Reiss ion-pairing constant and paired fraction for Li donors and B acceptors in Si

1. Statement

Mobile donor ions of charge +e and fixed acceptor ions of charge −e are present in a crystal at total concentrations N_D and N_A. The concentration P of donor–acceptor pairs in equilibrium at temperature T obeys

(1) P / [(N_A − P)(N_D − P)] = Ω,

with the pairing constant, which has the dimension of a volume,

(2) Ω = 4π ∫ₐᵇ r² exp(ℓ/r) dr, ℓ = e²/(4πεkT), b = ℓ/2.

Here a is the distance of closest approach, ε = ε_r ε₀ is the static permittivity and k is the Boltzmann constant. SI units are used in the formulas. With β = ℓ/a and β > 2, so that a < b, the integral has the closed form

(3) Ω = 4πℓ³ [H(β) − H(2)], H(y) = Ei(y)/6 − exp(y) (y² + y + 2)/(6y³),

where Ei is the exponential integral, with derivative exp(y)/y. For β → ∞,

(4) Ω = 4πa³ [exp(β)/β] [1 + 4/β + O(1/β²)],

whose leading form is Ω ≈ 4πa³ exp(β)/β.

The pair concentration is the smaller root of a quadratic equation:

(5) P = ½ [S − √(S² − 4N_A N_D)], S = N_A + N_D + 1/Ω.

The paired fraction of the donors is θ = P/N_D.

2. Premises

(i) All donors and acceptors are ionised, and N_A and N_D count paired and unpaired ions together. The acceptors are fixed. The donors move classically and have reached equilibrium.

(ii) The crystal is a continuum of permittivity ε. A donor at distance r from an acceptor has the energy −e²/(4πεr) for r ≥ a, and distances below a are forbidden. Screening by carriers and by other ions is left out.

(iii) A donor counts as paired when it lies between a and b from an acceptor. An acceptor holds at most one donor in this shell, and the shells of different acceptors do not overlap.

(iv) An unpaired donor has energy zero and can be anywhere in the crystal volume V. The volume taken up by the spheres of radius b is neglected, which requires 4πN_A b³/3 ≪ 1.

(v) V → ∞ at fixed N_A, N_D and T.

3. Proof of the mass-action law (1)

Let the crystal contain A = N_A V acceptors and D = N_D V donors, of which p are paired.

The momentum integral gives the same factor for a paired and an unpaired donor, so it cancels from all ratios. The position integral of an unpaired donor is V by premise (iv). That of a donor paired with a given acceptor is the Boltzmann factor integrated over the shell:

∫ exp[e²/(4πεrkT)] d³r = 4π ∫ₐᵇ r² exp(ℓ/r) dr = Ω.

There are C(D, p) ways to choose the paired donors, C(A, p) ways to choose their acceptors, and p! ways to match the two sets, where C denotes a binomial coefficient. The statistical weight of p pairs is therefore, up to a factor independent of p,

w(p) = C(A, p) C(D, p) p! Ωᵖ V^(D−p).

Since C(A, p+1)/C(A, p) = (A − p)/(p + 1), and likewise for D, the ratio of successive weights is

(6) w(p+1)/w(p) = (A − p)(D − p) Ω / [(p + 1)V].

Put x = p/V. For V → ∞ at fixed x > 0 the ratio tends to

ρ(x) = Ω (N_A − x)(N_D − x)/x.

Let m be the smaller of N_A and N_D. On 0 < x < m each of the factors N_A − x, N_D − x and 1/x is positive and decreasing. Thus ρ decreases from infinity to zero and equals 1 at a single point x = P.

The distribution concentrates at this point. Take a small δ > 0 and set c = ρ(P + δ/2), so that c < 1. For p ≥ (P + δ/2)V the ratio (6) is at most c, because p + 1 > p and ρ decreases. Going from there to any p ≥ (P + δ)V takes more than δV/2 − 1 steps, each of which multiplies the weight by at most c. At most D + 1 values of p are involved, so their total probability is at most (D + 1)c^(δV/2 − 1). This tends to zero as V → ∞, because the exponential outweighs the linear growth of D.

Below P the argument runs the other way. The ratio (6) decreases with p, and at x = P − δ/2 it tends to ρ(P − δ/2) > 1. For large V, each step upwards from a smaller p therefore multiplies the weight by at least a constant greater than 1. The total probability of p ≤ (P − δ)V also tends to zero.

The pair concentration is thus P, fixed by ρ(P) = 1. Written out, this condition is (1).

4. The outer limit b

A finite outer limit is needed. Because exp(ℓ/r) > 1, the integral of r² exp(ℓ/r) from a to L exceeds (L³ − a³)/3, which grows without bound with L.

The convention for b follows from the derivative

d/dr [r² exp(ℓ/r)] = (2r − ℓ) exp(ℓ/r).

It is negative for r < ℓ/2 and positive for r > ℓ/2, so the integrand has its minimum at r = ℓ/2. This point is taken as b. The derivative of Ω with respect to its upper limit is 4π times the integrand at that limit, so this choice makes Ω least sensitive to a small shift of the limit. The energy of a donor at r = b is −kTℓ/b = −2kT.

5. Evaluation of the pairing constant

Substitute y = ℓ/r. Then r = ℓ/y and dr = −ℓ dy/y², so r² dr = −ℓ³ dy/y⁴. The limits r = a and r = b become y = β and y = 2. Reversing them removes the minus sign:

(7) Ω = 4πℓ³ Q(β), Q(β) = ∫₂^β exp(y)/y⁴ dy.

Closed form. The derivative of exp(y)(y² + y + 2)/(6y³), which equals exp(y)[1/(6y) + 1/(6y²) + 1/(3y³)], is

exp(y) [1/(6y) + 1/(6y²) + 1/(3y³) − 1/(6y²) − 1/(3y³) − 1/y⁴] = exp(y) [1/(6y) − 1/y⁴].

The derivative of Ei(y)/6 is exp(y)/(6y). Subtraction gives H′(y) = exp(y)/y⁴, hence Q(β) = H(β) − H(2), which proves (3).

Large β. Two integrations by parts, each integrating the exponential, give

(8) Q(β) = exp(β)/β⁴ + 4 exp(β)/β⁵ − 3 exp(2)/16 + 20 ∫₂^β exp(y)/y⁶ dy.

The constant collects the two lower-limit terms, exp(2)/16 and 4 exp(2)/32.

To find the size of the last integral, compare it with exp(β)/β⁶. Both grow without bound, and the ratio of their derivatives is 1/(1 − 6/β), which tends to 1. By L'Hôpital's rule the ratio of the functions themselves tends to 1. Multiplying (8) by β⁴ exp(−β) then gives

β⁴ exp(−β) Q(β) = 1 + 4/β + O(1/β²),

since the constant term becomes exponentially small. Insert this in (7) and use ℓ³/β⁴ = a³/β. The result is (4).

6. Solution for the paired fraction

Multiply (1) by (N_A − P)(N_D − P), divide by Ω and collect the terms:

(9) f(P) = P² − S P + N_A N_D = 0, S = N_A + N_D + 1/Ω.

A physical solution must lie between 0 and m, since there cannot be more pairs than ions of either kind. At the ends of this interval

f(0) = N_A N_D > 0, f(m) = −m/Ω < 0.

The second value follows because m² − (N_A + N_D)m + N_A N_D = (m − N_A)(m − N_D) = 0. One root therefore lies between 0 and m. As f grows to infinity for large P, the other root lies above m and is excluded. The physical root is the smaller one, which is (5).

The product of the two roots is N_A N_D, so the paired fraction can also be written as

(10) θ = P/N_D = 2N_A / [S + √(S² − 4N_A N_D)].

For N_D → 0 this becomes θ = ΩN_A/(1 + ΩN_A). In this limit half of the donors are paired when N_A = 1/Ω.

Pairing leaves the compensation balance unchanged, because (N_A − P) − (N_D − P) = N_A − N_D. It lowers the concentration of isolated charged centres from N_A + N_D to N_A + N_D − 2P.

7. Numerical illustration: Li–B pairs in Si

Li is treated as the mobile donor and B as the fixed acceptor of the premises. The conditions are T = 300 K, N_A = 10¹⁵ cm⁻³ and N_D = 5 × 10¹⁴ cm⁻³. The static dielectric constant of Si is ε_r = 11.7 (300 K; compiled value, Ioffe Institute). The distance of closest approach is an assumed model parameter, a = 0.25 nm. The pairing results below belong to this model.

Lengths. From (2), ℓ = 4.76 nm and b = 2.38 nm, so β = ℓ/a = 19.0. The volume fraction in premise (iv) is 4πN_A b³/3 = 5.6 × 10⁻⁵, which is below one thousandth.

Pairing constant. The closed form (3) gives

Ω = 2.49 × 10⁻¹⁵ cm³.

The leading form 4πa³ exp(β)/β gives 1.92 × 10⁻¹⁵ cm³, which is 0.772 times the value of the full integral. With the factor 1 + 4/β included, the result is 2.32 × 10⁻¹⁵ cm³, closer to the full integral.

Pair concentration. With the full integral, 1/Ω = 4.02 × 10¹⁴ cm⁻³ and S = 1.90 × 10¹⁵ cm⁻³. Equation (5) then gives

P = 3.15 × 10¹⁴ cm⁻³, θ = P/N_D = 0.630.

More than half of the Li donors in the model are paired. The leading form of Ω would give the smaller fraction θ = 0.577.

Equation (5) is evaluated in the figure as a function of temperature, with Ω from the full integral (3) and from its leading form, at fixed N_A = 10¹⁵ cm⁻³, N_D = 5 × 10¹⁴ cm⁻³, ε_r = 11.7 and a = 0.25 nm. The paired fraction falls from nearly one to nearly zero over the range shown. The leading form gives too small a fraction, most visibly in the steep part of the fall.

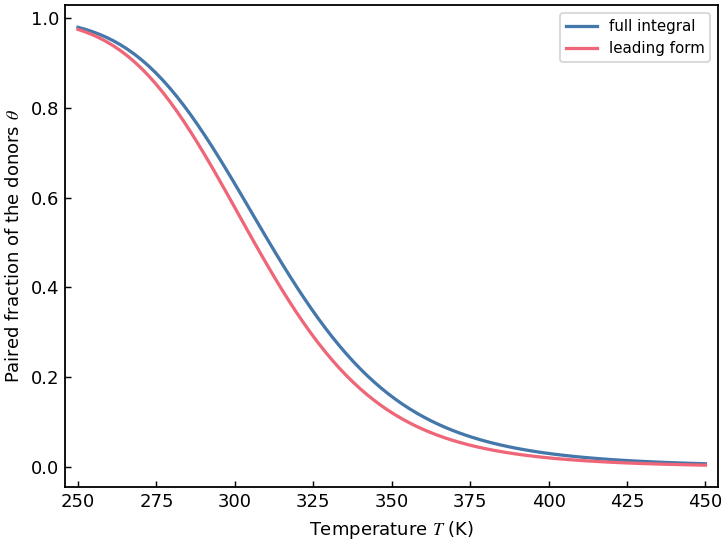

Charged centres. The concentration of isolated charged centres falls from 1.50 × 10¹⁵ cm⁻³ without pairing to 8.70 × 10¹⁴ cm⁻³ with pairing, while N_A − N_D stays at 5.00 × 10¹⁴ cm⁻³.